Dear colleague,

When excitons move at random along a line and two of them fuse into one at every meeting, their density at late times depends on the diffusion coefficient and the time, and no longer on the initial density. The same holds if both partners vanish, with half the density. Here is the derivation from a hopping model, first for fusion and then for pair annihilation.

\paragraph{Premises and conventions.}
The line is infinite and consists of sites with spacing $a$. Each site is empty or holds one exciton. An exciton hops to its left neighbour at rate $\Gamma$ and to its right neighbour at rate $\Gamma$, independently of all others. If the target site is occupied, the reaction is immediate: for $A+A\to A$ one exciton remains on the target site, and for $A+A\to 0$ both disappear. There is no other gain or loss. At $t=0$ each site is occupied with probability $p=n_0a$, independently of the others.

A free exciton makes steps of length $a$ at the total rate $2\Gamma$, so its mean-square displacement is $2\Gamma a^2t$. I define the diffusion coefficient $D$ of a single exciton by setting this displacement equal to $2Dt$, which gives
\begin{equation}
D=\Gamma a^2 .
\label{D}
\end{equation}
The density $n$ is the number of excitons per unit length. With $\theta$ the probability that a given site is occupied, $n=\theta/a$. The initial state and the hopping rules are the same at every site and symmetric under reflection, so all probabilities below depend on the length of an interval and not on its position.

\paragraph{Fusion: the empty interval.}
Let $E_m(t)$ be the probability that $m$ given successive sites are all empty, with $E_0=1$. If $m+1$ successive sites are empty, then the first $m$ of them are empty too. The probability that $m$ sites are empty while the next site is occupied is therefore the difference $E_m-E_{m+1}$.

An empty interval of $m$ sites stops being empty when an exciton just outside hops in. At each of the two ends this happens at rate $\Gamma$ times $E_m-E_{m+1}$.

An interval becomes empty when its last exciton leaves. That exciton must sit on an end site while the other $m-1$ sites are empty, which has probability $E_{m-1}-E_m$ for each end. It leaves through that end at rate $\Gamma$. Whether the site outside is empty or occupied makes no difference, because in both cases the interval is left empty. A fusion inside the interval leaves an exciton there and so cannot empty it. For $m=1$ the single site serves as both ends, and its exciton leaves at the total rate $2\Gamma$, in agreement with the same count.

Gain minus loss, summed over both ends, is
\begin{equation}
\frac{dE_m}{dt}=2\Gamma\left(E_{m+1}-2E_m+E_{m-1}\right),\qquad m\ge 1,\quad E_0=1 .
\label{Em}
\end{equation}
This set is closed: no correlation function had to be approximated. The occupation follows from $\theta=1-E_1$.

\paragraph{Annihilation: the parity of an interval.}
For $A+A\to0$ an interval can also become empty by a reaction inside it, so the count above fails. The parity of the number of excitons is unaffected by such a reaction, since two excitons disappear together. Let $N_m$ be the number of excitons on $m$ given successive sites, and define
\begin{equation}
s_m=(-1)^{N_m},\qquad G_m(t)=\langle s_m\rangle ,\qquad G_0=1 .
\end{equation}
The sign $s_m$ changes when an exciton attempts to cross an end of the interval. This is true even when the target site is occupied: the pair then consists of one exciton inside and one outside, and $N_m$ drops by one.

Consider one end, with occupation $\eta$ of the end site inside and $\eta'$ of the neighbouring site outside, each equal to 0 or 1. Crossings occur at rate $\Gamma(\eta+\eta')$, and each changes $s_m$ by $-2s_m$. Since $(-1)^\eta=1-2\eta$,
\begin{equation}
\eta\, s_m=\frac{s_m-s_{m-1}}{2},\qquad
\eta'\, s_m=\frac{s_m-s_{m+1}}{2}.
\end{equation}
Here $s_{m-1}$ belongs to the interval without its end site, and $s_{m+1}$ to the interval extended by the outer site. The contribution of this end to $dG_m/dt$ is
\begin{equation}
-2\Gamma\langle(\eta+\eta')s_m\rangle
=\Gamma\left(G_{m+1}-2G_m+G_{m-1}\right).
\end{equation}
The other end contributes the same amount, so
\begin{equation}
\frac{dG_m}{dt}=2\Gamma\left(G_{m+1}-2G_m+G_{m-1}\right),\qquad m\ge1,\quad G_0=1 .
\label{Gm}
\end{equation}
The parity obeys the same equation as the empty-interval probability. What differs is the link to the occupation: $G_1=(1-\theta)-\theta$, hence $\theta=(1-G_1)/2$.

\paragraph{The continuum problem.}
Now let $a\to0$ with $D$, $n_0$, $t$ and the interval length $x=ma$ held fixed. The second difference becomes $a^2$ times a second derivative, and $2\Gamma a^2=2D$ by (\ref{D}). Equations (\ref{Em}) and (\ref{Gm}) both become
\begin{equation}
\frac{\partial f}{\partial t}=2D\,\frac{\partial^2 f}{\partial x^2},\qquad f(0,t)=1 ,
\label{pde}
\end{equation}
where $f$ stands for $E(x,t)$ or $G(x,t)$. The factor 2 in front of $D$ comes from the two ends of the interval.

The initial values follow from the independent occupation of the sites. An interval is empty with probability $(1-p)^m$, and the mean of $(-1)^{N_m}$ is $(1-2p)^m$. With $p=n_0a$ and $m=x/a$ these tend to
\begin{equation}
E(x,0)=e^{-n_0x},\qquad G(x,0)=e^{-2n_0x}.
\label{init}
\end{equation}
In this limit the random start is a Poisson distribution of excitons on the line. The densities follow from $\theta/a$:
\begin{equation}
n_{\rm fus}(t)=-\left.\frac{\partial E}{\partial x}\right|_{x=0},\qquad
n_{\rm ann}(t)=-\frac12\left.\frac{\partial G}{\partial x}\right|_{x=0}.
\label{dens}
\end{equation}
Both cases are thus one problem: solve (\ref{pde}) with $f(x,0)=e^{-qx}$, where $q=n_0$ for fusion and $q=2n_0$ for annihilation, and find the slope at $x=0$.

\paragraph{Solution.}
Set $u=1-f$. Then $u$ obeys the same diffusion equation, with $u(0,t)=0$ and $u(x,0)=1-e^{-qx}$. The spreading Gaussian for the diffusivity $2D$ is
\begin{equation}
K(y)=\frac{1}{\sqrt{8\pi Dt}}\;e^{-y^2/(8Dt)} .
\end{equation}
Subtracting a mirror image at $-y$ for each source at $y$ keeps $u$ at zero on the boundary:
\begin{equation}
u(x,t)=\int_0^\infty\left[K(x-y)-K(x+y)\right]\left(1-e^{-qy}\right)dy .
\label{u}
\end{equation}
A probability and a mean sign are bounded, and the bounded solution of this initial and boundary value problem is unique, so (\ref{u}) is the one required.

For $t>0$ the Gaussian permits differentiation under the integral. At $x=0$ the two terms in the bracket contribute equally, and their sum is $-2K'(y)$. An integration by parts, whose boundary terms vanish because $1-e^{-qy}$ is zero at $y=0$ and $K$ is zero at infinity, gives
\begin{equation}
\left.\frac{\partial u}{\partial x}\right|_{x=0}
=-2\int_0^\infty K'(y)\left(1-e^{-qy}\right)dy
=2q\int_0^\infty K(y)\,e^{-qy}\,dy .
\end{equation}
To do the last integral, complete the square in the exponent:
\begin{equation}
\frac{y^2}{8Dt}+qy=\frac{(y+4qDt)^2}{8Dt}-2q^2Dt .
\end{equation}
With the new variable $v=(y+4qDt)/\sqrt{8Dt}$ the lower limit becomes $q\sqrt{2Dt}$. The definition $\mathrm{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-v^2}dv$ then yields
\begin{equation}
\left.\frac{\partial u}{\partial x}\right|_{x=0}
=q\,e^{2q^2Dt}\,\mathrm{erfc}\left(q\sqrt{2Dt}\right).
\label{slope}
\end{equation}
Since $\partial u/\partial x=-\partial f/\partial x$, inserting (\ref{slope}) in (\ref{dens}) gives, for $A+A\to A$ with $q=n_0$,
\begin{equation}
n_{\rm fus}(t)=n_0\,e^{2n_0^2Dt}\,\mathrm{erfc}\left(n_0\sqrt{2Dt}\right),
\label{fus}
\end{equation}
and for $A+A\to0$ with $q=2n_0$,
\begin{equation}
n_{\rm ann}(t)=n_0\,e^{8n_0^2Dt}\,\mathrm{erfc}\left(2n_0\sqrt{2Dt}\right).
\label{ann}
\end{equation}
At $t=0$ both expressions equal $n_0$. They also show that annihilation from density $n_0$ gives, at every time, half the density that fusion gives from $2n_0$.

\paragraph{Late times.}
Put $z=q\sqrt{2Dt}$. Shifting the variable in the definition of $\mathrm{erfc}$ by $z$, and then scaling it by $2z$, gives
\begin{equation}
\sqrt\pi\,z\,e^{z^2}\,\mathrm{erfc}(z)=\int_0^\infty e^{-w}\,e^{-w^2/(4z^2)}\,dw .
\end{equation}
The second exponential lies between $1-w^2/(4z^2)$ and 1. Because $\int_0^\infty w^2e^{-w}dw=2$,
\begin{equation}
1-\frac{1}{2z^2}\;\le\;\sqrt\pi\,z\,e^{z^2}\,\mathrm{erfc}(z)\;\le\;1 .
\label{bound}
\end{equation}
As $t\to\infty$ at fixed $n_0>0$, the middle expression tends to 1. In (\ref{fus}) and (\ref{ann}) the factor $n_0$ cancels against the $n_0$ in $z$, and
\begin{equation}
n_{\rm fus}(t)\to\frac{1}{\sqrt{2\pi Dt}},\qquad
n_{\rm ann}(t)\to\frac{1}{\sqrt{8\pi Dt}} ,
\label{late}
\end{equation}
where the arrow means that the ratio of the two sides tends to 1. The initial density has dropped out of these limits, while it remains in the full expressions. By (\ref{bound}), the fusion density lies below its limit law by a fraction of at most $1/(4n_0^2Dt)$, and the annihilation density by at most $1/(16n_0^2Dt)$.

\paragraph{Why the decay is slower than second order.}
In the lattice model of fusion, an adjacent occupied pair loses one exciton at rate $2\Gamma$, since either partner may hop onto the other. If the sites stayed independently occupied, the pair probability would be $\theta^2$, and the density would obey $dn/dt=-2\Gamma a\,n^2$, with $n$ falling as $1/t$ at late times. The limit law for fusion instead satisfies
\begin{equation}
\frac{dn}{dt}=-\pi D\,n^3 ,
\label{cubic}
\end{equation}
as one sees by differentiating $(2\pi Dt)^{-1/2}$.

The spacing of the excitons explains the difference. The probability that a site is occupied and the next $m$ sites are empty is $E_m-E_{m+1}$. Divided by the probability $\theta$ that the site is occupied, it is the probability that the gap to the next exciton contains at least $m$ empty sites. In the continuum, the probability of a gap longer than $x$ is therefore
\begin{equation}
S(x,t)=-\frac{1}{n_{\rm fus}(t)}\,\frac{\partial E}{\partial x}.
\label{gap}
\end{equation}
To find its late form, split the factor $1-e^{-qy}$ in (\ref{u}) with $q=n_0$. The term 1 integrates to $\mathrm{erf}(x/\sqrt{8Dt})$, so
\begin{equation}
E(x,t)=\mathrm{erfc}\left(\frac{x}{\sqrt{8Dt}}\right)
+\int_0^\infty\left[K(x-y)-K(x+y)\right]e^{-n_0y}\,dy .
\end{equation}
The bracket lies between 0 and $1/\sqrt{8\pi Dt}$, so the last integral is at most $1/(n_0\sqrt{8\pi Dt})$ and tends to zero. Hence $E$ tends to $\mathrm{erfc}(\xi)$ at fixed $\xi=x/\sqrt{8Dt}$.

The second difference $E_{m-1}-2E_m+E_{m+1}$ is the probability of two occupied sites with $m-1$ empty sites between them. It cannot be negative, so $E$ is a convex function of $x$. When convex functions converge to a differentiable limit, their derivatives converge as well. With the limit of $n_{\rm fus}$ from (\ref{late}), equation (\ref{gap}) gives
\begin{equation}
S(x,t)\to e^{-x^2/(8Dt)}\quad\hbox{at fixed }x/\sqrt{8Dt}.
\end{equation}
The corresponding density of gap lengths, $-\partial S/\partial x$, is
\begin{equation}
P(x,t)=\frac{x}{4Dt}\;e^{-x^2/(8Dt)} .
\label{gapdens}
\end{equation}
Its mean is $\sqrt{2\pi Dt}$, the reciprocal of the late density. It vanishes at $x=0$, whereas the gap density $n_0e^{-n_0x}$ of the random start has its maximum there. Fusion has removed the close pairs, and the survivors must diffuse across the gaps before they can react.

\paragraph{Reading a decay curve.}
Under the stated premises, the late density is a straight line of slope $-1/2$ in a plot of $\log n$ against $\log t$. The product $n^2t$ tends to a constant, from which
\begin{equation}
D=\frac{1}{2\pi n^2t}\quad(A+A\to A),\qquad
D=\frac{1}{8\pi n^2t}\quad(A+A\to0).
\end{equation}
The same late data thus give a four times larger $D$ if they are read as fusion rather than as annihilation. The exponent does not distinguish the two reactions. With an absolute density scale and an independently known $D$, the prefactor does.

\paragraph{A numerical illustration.}
Take a model semiconducting nanotube channel, treated as an infinite line on which excitons diffuse along the axis. I assume that every meeting leaves one exciton and that no other loss acts during the time considered. The diffusion coefficient is assumed to be 1 cm$^2$/s, and the mean initial spacing $1/n_0$ is assumed to be 20 nm, with random initial positions. The density is wanted at $t=$ 100 ps.

The initial density is 5.00 × 10⁵ cm$^{-1}$, and the argument of the complementary error function in (\ref{fus}) is $n_0\sqrt{2Dt}=$ 7.07. Equation (\ref{fus}) gives $n_{\rm fus}=$ 3.95 × 10⁴ cm$^{-1}$, a mean spacing of 253 nm. Of the initial excitons, 7.90 percent remain. The limit law (\ref{late}) gives 3.99 × 10⁴ cm$^{-1}$, and the bound (\ref{bound}) guarantees that the full result lies below it by no more than 1.0 percent.

If the initial density is doubled, the density at the same time rises by 0.73 percent. If instead both partners vanished at each meeting, with the original initial density and the same $D$, equation (\ref{ann}) would give 1.99 × 10⁴ cm$^{-1}$, a mean spacing of 503 nm. In this model the memory of the initial density has nearly gone, while the outcome of a meeting still shows as a factor close to two in the density.

The cancellation of $n_0$ that leads to the limit laws (\ref{late}) can be followed in the plot of density against time, drawn for $D=$ 1 cm$^2$/s and $1/n_0=$ 20 nm. The fusion curves from $n_0$ and $2n_0$ start well apart and merge onto the same limit law. The annihilation curve starts close to the fusion curve from $n_0$, but ends parallel to it at about half the density.

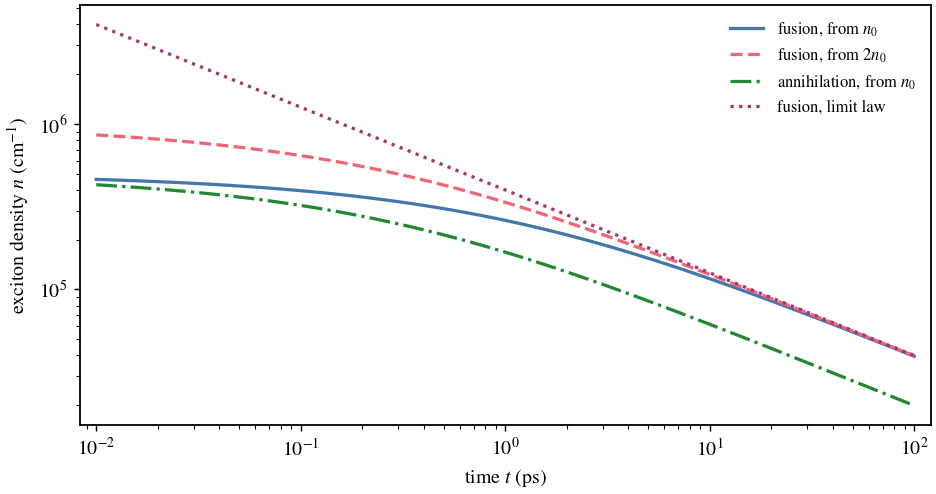

